\section*{Step stiffness from the kink energy}

\textbf{Model and conventions.} I describe a step on a square lattice of spacing $a$ whose mean direction $x$ follows a close-packed row. The step edge has one position $y_i$ per site $i$, a multiple of $a$, so overhangs are left out. Between neighbouring sites it jumps by
\begin{equation}
y_i-y_{i-1}=a\,n_i,\qquad n_i=0,\pm1,\pm2,\dots
\label{eq:jump}
\end{equation}
A jump with $n_i\neq0$ is a kink of height $|n_i|$ and costs $|n_i|\varepsilon$, with $\varepsilon>0$. The straight edge costs $e_0$ per length along $x$. Kinks at different sites do not interact, and neither do different steps. I write $k$ for Boltzmann's constant and
\begin{equation}
u=\frac{\varepsilon}{kT},\qquad q=e^{-u}.
\end{equation}
Averages $\langle\cdot\rangle$ are thermal averages at temperature $T$, with both ends of the step free unless a slope is prescribed.

\section*{Problem 1. One site}

Find the partition function of one jump, the probability of each height, and the fraction of sites that carry a kink.

\textbf{Solution.} The energy is a sum over sites and the $n_i$ are independent, so the partition function of the step factorises. One factor is a pair of geometric series, which converge because $q<1$:
\begin{equation}
z=\sum_{n=-\infty}^{\infty}e^{-u|n|}=1+\frac{2q}{1-q}=\frac{1+q}{1-q}=\coth\frac u2 .
\label{eq:z}
\end{equation}
The probability of a jump $n$ is therefore
\begin{equation}
P_n=\tanh\!\left(\frac u2\right)e^{-u|n|}.
\end{equation}
A site is straight with probability $P_0=\tanh(u/2)$. The kinked fraction is the rest,
\begin{equation}
c=1-\tanh\frac u2=\frac{2}{e^{u}+1}.
\label{eq:c}
\end{equation}
The mean distance between kinked sites along $x$ is $a/c$.

\section*{Problem 2. Mean-square kink displacement}

Find $\langle(y_i-y_{i-1})^2\rangle$.

\textbf{Solution.} Since $P_n=P_{-n}$, the mean jump is zero. Each derivative of $e^{-u|n|}$ with respect to $u$ brings down a factor $-|n|$, so two derivatives bring down $n^2$:
\begin{equation}
\langle n^2\rangle=\frac1z\frac{d^2z}{du^2}.
\end{equation}
From \eqref{eq:z} I get
\begin{equation}
\frac{dz}{du}=-\frac{1}{2\sinh^2(u/2)},\qquad
\frac{d^2z}{du^2}=\frac{\cosh(u/2)}{2\sinh^3(u/2)} .
\end{equation}
Division by $z=\cosh(u/2)/\sinh(u/2)$ leaves
\begin{equation}
\langle n^2\rangle=\frac{1}{2\sinh^2(u/2)}=\frac{2q}{(1-q)^2},
\label{eq:n2}
\end{equation}
and the mean-square displacement per site is
\begin{equation}
\langle(y_i-y_{i-1})^2\rangle=\frac{a^2}{2\sinh^2\!\big(\varepsilon/(2kT)\big)} .
\label{eq:msd}
\end{equation}

\section*{Problem 3. Free energy of a tilted step}

Prescribe the mean slope $p=\tan\theta$ of a long step. Find its free energy $f(p)$ per length along $x$ in parametric form, and the curvature $f''(0)$.

\textbf{Solution.} I need the number of ways, weighted by Boltzmann factors, in which $N$ jumps add up to $M=pN$. Call this restricted sum $Z_N(M)$. A field $\eta$ that favours upward jumps turns the restricted sums into a product:
\begin{equation}
\sum_M Z_N(M)\,e^{\eta M}=z(\eta)^N,\qquad
z(\eta)=\sum_n e^{-u|n|+\eta n}.
\end{equation}
For $|\eta|<u$ both geometric series converge, and they add up to
\begin{equation}
z(\eta)=\frac{\sinh u}{\cosh u-\cosh\eta}.
\label{eq:zeta}
\end{equation}
The mean jump in the field is the slope,
\begin{equation}
p=\frac{d\ln z}{d\eta}=\frac{\sinh\eta}{\cosh u-\cosh\eta},
\label{eq:p}
\end{equation}
and its derivative is the variance of the jump,
\begin{equation}
\frac{dp}{d\eta}=\frac{\cosh u\cosh\eta-1}{(\cosh u-\cosh\eta)^2}>0 .
\label{eq:dp}
\end{equation}
As $\eta$ runs from $-u$ to $u$, $p$ rises from $-\infty$ to $\infty$, so each slope belongs to one field. The jumps are independent and $z(\eta)$ is finite around $\eta=0$. The local form of Cram\'er's theorem for integer variables then gives, for $N\to\infty$,
\begin{equation}
-\frac1N\ln Z_N(pN)\to \eta p-\ln z(\eta),
\end{equation}
with $\eta$ tied to $p$ by \eqref{eq:p}. Each site has length $a$ along $x$, hence
\begin{equation}
f(p)=e_0+\frac{kT}{a}\big[\eta p-\ln z(\eta)\big].
\label{eq:f}
\end{equation}
In the first derivative the two terms with $d\eta/dp$ cancel, because $d\ln z/d\eta=p$. What remains is
\begin{equation}
f'(p)=\frac{kT}{a}\,\eta,\qquad f''(p)=\frac{kT}{a}\,\frac{1}{dp/d\eta}.
\label{eq:fpp}
\end{equation}
Zero slope means $\eta=0$. There \eqref{eq:dp} reduces to $1/(\cosh u-1)=1/[2\sinh^2(u/2)]$, which is $\langle n^2\rangle$ from \eqref{eq:n2}. So
\begin{equation}
f''(0)=\frac{kT}{a\langle n^2\rangle}=\frac{2kT}{a}\sinh^2\frac u2 .
\label{eq:f0}
\end{equation}
The constant $e_0$ has dropped out: the energy of the straight edge shifts $f$ and leaves its curvature alone.

\section*{Problem 4. From free energy to stiffness}

The line tension $\beta(\theta)$ is the free energy per length of the tilted step itself, and the stiffness is $\tilde\beta=\beta+d^2\beta/d\theta^2$. Express $\tilde\beta$ through $f$ and evaluate it at $\theta=0$.

\textbf{Solution.} A piece that covers a length $X$ along $x$ has length $X/\cos\theta$ along the mean step. Both descriptions must give the same total $Xf$, so
\begin{equation}
\beta(\theta)=\cos\theta\,f(\tan\theta).
\end{equation}
With $d\tan\theta/d\theta=1/\cos^2\theta$, the first derivative is
\begin{equation}
\frac{d\beta}{d\theta}=-\sin\theta\,f+\frac{f'}{\cos\theta}.
\end{equation}
The second one is
\begin{equation}
\frac{d^2\beta}{d\theta^2}=-\cos\theta\,f-\frac{\sin\theta}{\cos^2\theta}f'+\frac{\sin\theta}{\cos^2\theta}f'+\frac{f''}{\cos^3\theta}.
\end{equation}
The terms in $f'$ cancel, and adding $\beta$ removes the term in $f$:
\begin{equation}
\tilde\beta(\theta)=\frac{f''(\tan\theta)}{\cos^3\theta}.
\end{equation}
At $\theta=0$ this is $f''(0)$, and \eqref{eq:f0} gives the stiffness along the close-packed row:
\begin{equation}
\boxed{\;\tilde\beta=\frac{2kT}{a}\sinh^2\!\left(\frac{\varepsilon}{2kT}\right)\;}
\label{eq:main}
\end{equation}
Together with \eqref{eq:msd} it satisfies
\begin{equation}
\tilde\beta\,\langle(y_i-y_{i-1})^2\rangle=kT\,a .
\label{eq:product}
\end{equation}
The kink energy has cancelled from this product. A mean-square displacement and a temperature thus fix the stiffness without knowledge of $\varepsilon$.

\section*{Problem 5. Wandering of a long step}

Find the mean-square displacement between two sites a distance $L=Na$ apart, and compare it with that of an elastic string whose energy for small slopes is $\tfrac12\tilde\beta\int (dy/dx)^2dx$.

\textbf{Solution.} The displacement is a sum of $N$ independent jumps of zero mean, so the variances add:
\begin{equation}
\langle(y_N-y_0)^2\rangle=Na^2\langle n^2\rangle=\frac{kT\,L}{\tilde\beta}.
\label{eq:wander}
\end{equation}
For the string I fix the end displacement $Y$. The path of least energy is straight and costs $\tilde\beta Y^2/(2L)$. Deviations from it vanish at both ends. They add an energy that does not depend on $Y$, since the cross term integrates to zero. The distribution of $Y$ is then
\begin{equation}
P(Y)\propto\exp\!\left(-\frac{\tilde\beta Y^2}{2kTL}\right),
\end{equation}
a Gaussian of variance $kTL/\tilde\beta$. This agrees with \eqref{eq:wander} for every whole number $N$ of sites. The stiffness is therefore the string constant that reproduces the mean-square displacement of the kinked step, and the root-mean-square wandering grows as $\sqrt L$.

\section*{Problem 6. Other laws for the kink energy}

Find how $\tilde\beta$ changes (a) if heights above one are forbidden, and (b) if each kink costs an extra corner energy $C>0$, whatever its height.

\textbf{Solution.} The steps that led to $f''(0)=kT/(a\langle n^2\rangle)$ used independent jumps, weights even in $n$, and a $z(\eta)$ that is finite around $\eta=0$. Both variants meet these premises, so I need the new $\langle n^2\rangle$ and nothing else.

(a) Three terms remain in the sums:
\begin{equation}
\langle n^2\rangle_1=\frac{2q}{1+2q},\qquad
\frac{\tilde\beta_1}{\tilde\beta}=\frac{1+2q}{(1-q)^2}>1 .
\label{eq:unit}
\end{equation}
Forbidding tall kinks stiffens the step. The ratio tends to 1 for $q\to0$, that is, for $kT\ll\varepsilon$.

(b) Let $g=e^{-C/(kT)}$. Each term with $n\neq0$ gains a factor $g$. The sum of $n^2q^{|n|}$ is $\langle n^2\rangle z=2q(1+q)/(1-q)^3$ by \eqref{eq:z} and \eqref{eq:n2}, and the new partition function is $1+2gq/(1-q)$. Their ratio, with the factor $g$ in the numerator, is
\begin{equation}
\langle n^2\rangle_C=\frac{2gq(1+q)}{(1-q)^2\,(1-q+2gq)} .
\end{equation}
Compared with \eqref{eq:main}, the stiffness changes by
\begin{equation}
\frac{\tilde\beta_C}{\tilde\beta}=\frac{(1-q)\,e^{C/(kT)}+2q}{1+q}.
\label{eq:corner}
\end{equation}
For $C=0$ the ratio is 1, and it grows with $C$. A fit of \eqref{eq:main} to a step that has a positive corner energy thus returns too large an $\varepsilon$.

\section*{Problem 7. Temperature trend and inversion}

Show that $\tilde\beta$ falls with rising temperature at fixed $\varepsilon$, and find its limits. Then solve for $\varepsilon$ in terms of a measured mean-square displacement $m=\langle(y_i-y_{i-1})^2\rangle$, and find how an error of $m$ carries over.

\textbf{Solution.} I put $kT=\varepsilon/u$ into \eqref{eq:main}, so that all temperature dependence sits in $u$:
\begin{equation}
\tilde\beta=\frac{2\varepsilon}{a}\,\frac{\sinh^2(u/2)}{u},\qquad
\frac{d}{du}\frac{\sinh^2(u/2)}{u}=\frac{\sinh(u/2)\,[\,u\cosh(u/2)-\sinh(u/2)\,]}{u^2}.
\end{equation}
The bracket is positive because $\tanh(u/2)<u/2<u$. So $\tilde\beta$ rises with $u$ and falls with $T$. The limits are
\begin{equation}
\tilde\beta\to\frac{kT}{2a}\,e^{\varepsilon/(kT)}\quad(kT\ll\varepsilon),\qquad
\tilde\beta\to\frac{\varepsilon^2}{2akT}\quad(kT\gg\varepsilon).
\end{equation}
At low temperature the stiffness diverges, since kinks freeze out.

For the inversion I solve \eqref{eq:msd} for the positive root:
\begin{equation}
\varepsilon=2kT\,\operatorname{arsinh}\frac{a}{\sqrt{2m}} .
\label{eq:inv}
\end{equation}
At fixed $T$ and $a$, $\ln m$ changes by $-\coth(u/2)\,du$. To first order the relative errors therefore obey
\begin{equation}
\left|\frac{\delta\varepsilon}{\varepsilon}\right|=\frac{1}{u\coth(u/2)}\left|\frac{\delta m}{m}\right|<\frac12\left|\frac{\delta m}{m}\right| ,
\label{eq:err}
\end{equation}
where the bound follows from $(u/2)\coth(u/2)>1$. The stiffness from \eqref{eq:product} takes over the full relative error of $m$.

\section*{Problem 8. An S$_A$ step on Si(100) with dimer-sized units}

An S$_A$ step is a single-layer step that runs parallel to the dimer rows of its upper terrace; an S$_B$ step runs perpendicular to them. I model the S$_A$ edge as built of square units. Each unit is a piece of one dimer row, as long as the row spacing, with an assumed side $a=0.77$ nm. The assumed kink energy is $\varepsilon=0.2$ eV per unit of height.

(a) Interpret $\varepsilon$ as an edge energy. (b) Tabulate kink density, mean-square displacement and stiffness at 700, 900 and 1100 K. (c) Find the wandering over 100 units at 900 K. (d) Find the effect, at 900 K, of forbidding tall kinks, and separately that of an assumed corner energy $C=0.05$ eV. (e) A made-up reading at 900 K gives $m=0.15$ nm$^2$ with a relative error of 10\%. Find the stiffness and the kink energy that belong to it.

\textbf{Solution.} (a) A kink of height $|n|$ adds a piece of edge of length $|n|a$ perpendicular to the S$_A$ direction. This piece is perpendicular to the dimer rows of the upper terrace, so it is an S$_B$ segment. Without a corner energy, $\varepsilon/a$ is the S$_B$ edge energy per length, here 0.260 eV/nm. The wandering of the S$_A$ step is thus governed by the cost of S$_B$ edge, while the cost of S$_A$ edge sits in $e_0$ and drops out.

(b) Equations \eqref{eq:c}, \eqref{eq:msd} and \eqref{eq:main} give

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\varepsilon/(kT)$ & kinked fraction $c$ & $a^2\langle n^2\rangle$ (nm$^2$) & $\tilde\beta$ (eV/nm)\\
\hline
700 & 3.32 & 0.0701 & 0.0464 & 1.00\\
900 & 2.58 & 0.141 & 0.105 & 0.567\\
1100 & 2.11 & 0.216 & 0.186 & 0.392\\
\hline
\end{tabular}
\end{center}

The stiffness falls down the column, as Problem 7 requires. At 900 K the mean distance between kinked sites is $a/c=5.46$ nm.

(c) The distance is $L=77$ nm. By \eqref{eq:wander} the root-mean-square displacement is
\begin{equation}
\sqrt{\frac{kTL}{\tilde\beta}}=3.25\ \mathrm{nm}.
\end{equation}

(d) With unit kinks alone, \eqref{eq:unit} raises the stiffness by a factor 1.35, to 0.765 eV/nm. With all heights allowed and the corner energy added, \eqref{eq:corner} gives a factor 1.78 and a stiffness of 1.01 eV/nm. At 900 K and for this $C$, the corner energy changes the stiffness more than forbidding tall kinks does.

Forbidding tall kinks is compared here with adding the corner energy, through the ratios $\tilde\beta_1/\tilde\beta$ and $\tilde\beta_C/\tilde\beta$ as functions of temperature, with $\varepsilon=0.2$ eV and $C=0.05$ eV held fixed. The first ratio rises with temperature and the second falls. They cross between 900 and 1100 K, and above the crossing forbidding tall kinks has the larger effect.

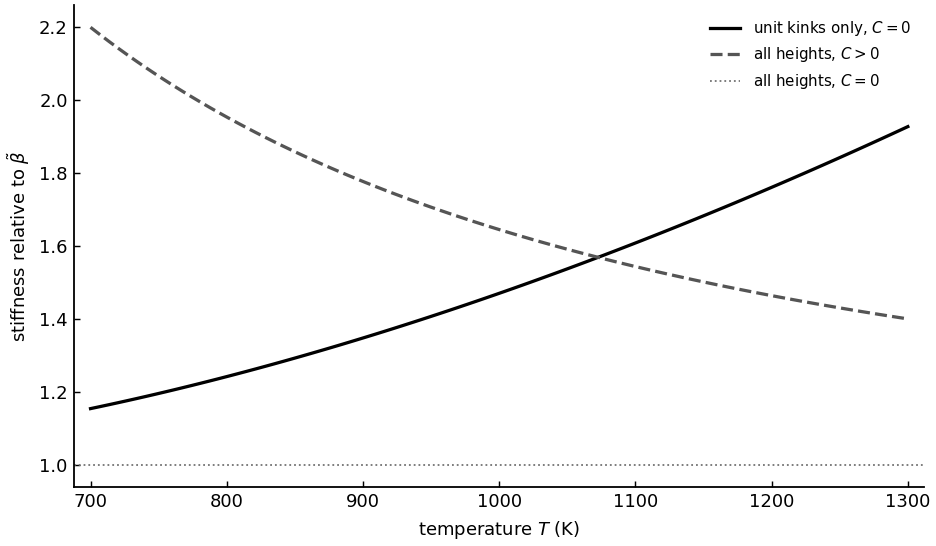

(e) Equation \eqref{eq:product} yields the stiffness directly:
\begin{equation}
\tilde\beta=\frac{kT\,a}{m}=0.398\ \mathrm{eV/nm},
\end{equation}
with the relative error of the reading, 10\%. The inversion \eqref{eq:inv} yields
\begin{equation}
\varepsilon=0.177\ \mathrm{eV},
\end{equation}
and by \eqref{eq:err} its relative error is 3.6\%. The reading lies above the tabulated mean-square displacement at this temperature, and accordingly the kink energy comes out below the assumed 0.2 eV. Both results take the side $a$ as free of error; the kink energy also takes the corner energy as zero.